# What sets the loss length of an argon plasma?

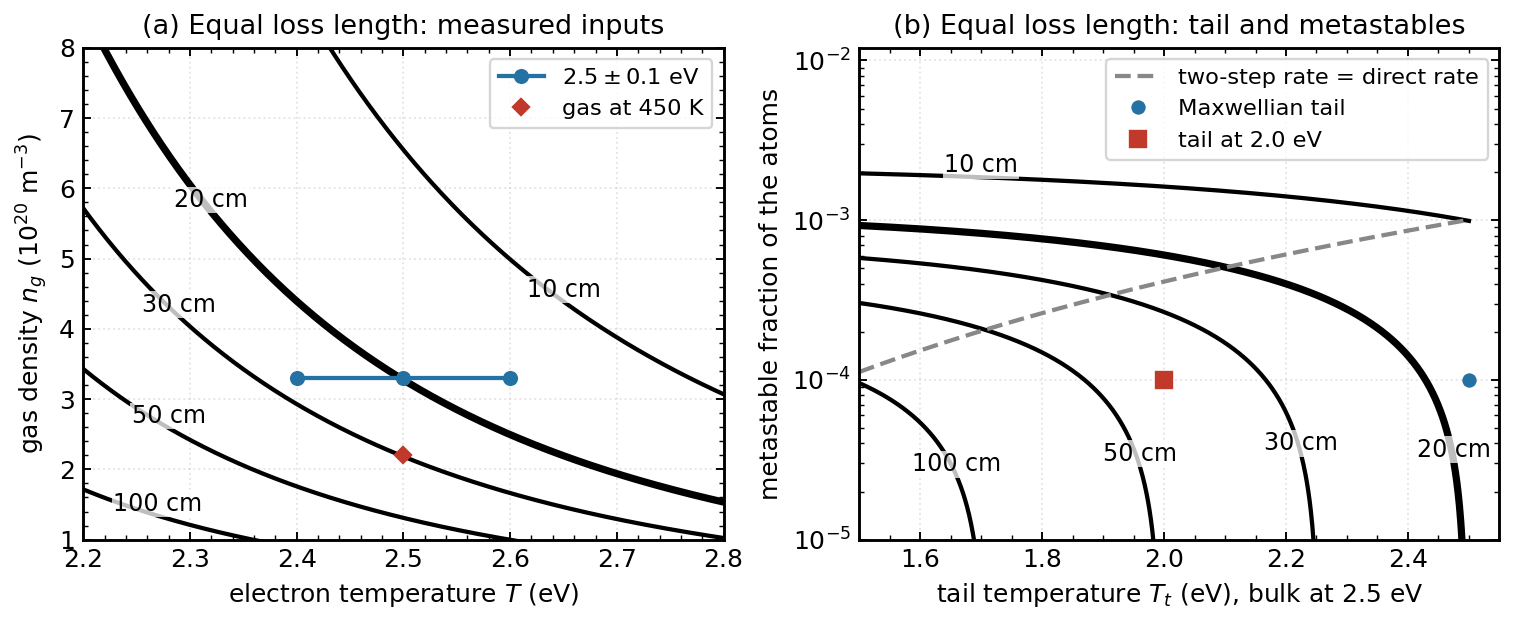

## Panel (a): temperature and gas density

**Middle blue point, on the heavy line.** This is a low-pressure argon discharge with electrons at 2.5 eV. In steady state, ionization in the volume replaces the ions lost at the walls. Plasma density multiplies both sides of that balance and cancels, leaving

$$d=\frac{u_B}{n_gK_{iz}},$$

where $u_B$ is the speed at which ions leave the plasma edge, $n_g$ the gas density and $K_{iz}$ the ionization rate coefficient. The loss length $d$ is the plasma content divided by the edge density summed over the wall area. It is not the width of the chamber. Each black line joins conditions that give the same $d$.

**Ends of the blue bar.** At fixed temperature, $d$ is inversely proportional to $n_g$, so the heavy line can serve as a ruler. Above the left end it stands at about 4.4 on the density axis, while the bar lies at 3.3. The length there is $20\times4.4/3.3\approx27$ cm. Below the right end the heavy line is at about 2.5, which gives 15 cm. A 4% temperature error therefore moves the length by roughly a third one way and a quarter the other. Ionization draws on the few electrons above 15.76 eV, and their number depends steeply on temperature.

**Red diamond.** Suppose the gas density was calculated from the pressure assuming 300 K, but the gas was really at 450 K. The true density is then lower by a factor of 1.5, and the length is longer by the same factor. To see what this costs in temperature, extend the blue bar to the left until it meets the line on which the diamond sits. The distance from 2.5 eV to that meeting point is the electron-temperature error that does the same damage as a 50% error in gas temperature. If the density was measured directly in the hot plasma, this correction disappears.

**The labels on the lines.** They rest on one fitted rate coefficient for argon. A crude linear cross section in its place turns the 20 cm result into about 12 cm. The choice of rate data thus matters at least as much as the 0.1 eV uncertainty.

## Panel (b): fast electrons and metastable atoms

**Feet of the solid lines, along the bottom edge.** Here the bulk electrons stay at 2.5 eV and the gas density at its original value. Only the electrons above 11.55 eV, the first excitation energy of argon, get their own temperature $T_t$. This is a simple model of a tail depleted by inelastic collisions. Near the bottom edge the lines run almost vertically, so the tail temperature alone sets the length.

The 30 cm line lands near 2.25 eV. Cooling the tail by 0.25 eV thus has the effect of the shift you found by extending the blue bar, though that shift was little more than half as large. Degree for degree, the tail is the gentler control: its population is anchored at 11.55 eV, and cooling acts only on the climb from there to the ionization energy. What makes it the larger effect is its possible range. The 100 cm line reaches the bottom near 1.7 eV, five times the original length with no change in the bulk temperature.

**Dashed line.** A metastable atom is already excited and needs only 4.21 eV more to ionize. On the dashed line this two-step route supplies as many ions as direct ionization, so the total rate is doubled and the length halved. The drawing shows it: where the dashed line crosses the 50 cm line, look straight down, and you arrive almost at the foot of the 100 cm line.

The dashed line falls to the left because a colder tail starves the direct route. The two-step route hardly notices, since most of its electrons come from below 11.55 eV. Its rate uses a classical cross section, so the height of the dashed line is good only to an order of magnitude.

**Red square.** The two-step contribution, relative to the direct one, is the metastable fraction at the marker divided by the fraction on the dashed line at the same $T_t$. Read the dashed line above the square and divide: the result is about one quarter. The foot of the 50 cm line lies almost below the square, so the tail alone would give slightly less than 50 cm. Dividing by 1.25 leaves about 40 cm, in keeping with the square's place between two solid lines. Both coordinates of the square are assumed values, chosen to show the size of the effect.

**Blue point, far right.** The metastable fraction is the same as at the square, but the dashed line is now ten times higher than the marker. The correction is 10%, smaller than the effect of a 0.1 eV temperature error. At the left edge of the panel, that same fraction would nearly double the ionization rate. At a fraction of $10^{-5}$, metastables add less than 10% across the whole range of tail temperatures drawn, and within this model they can be left out.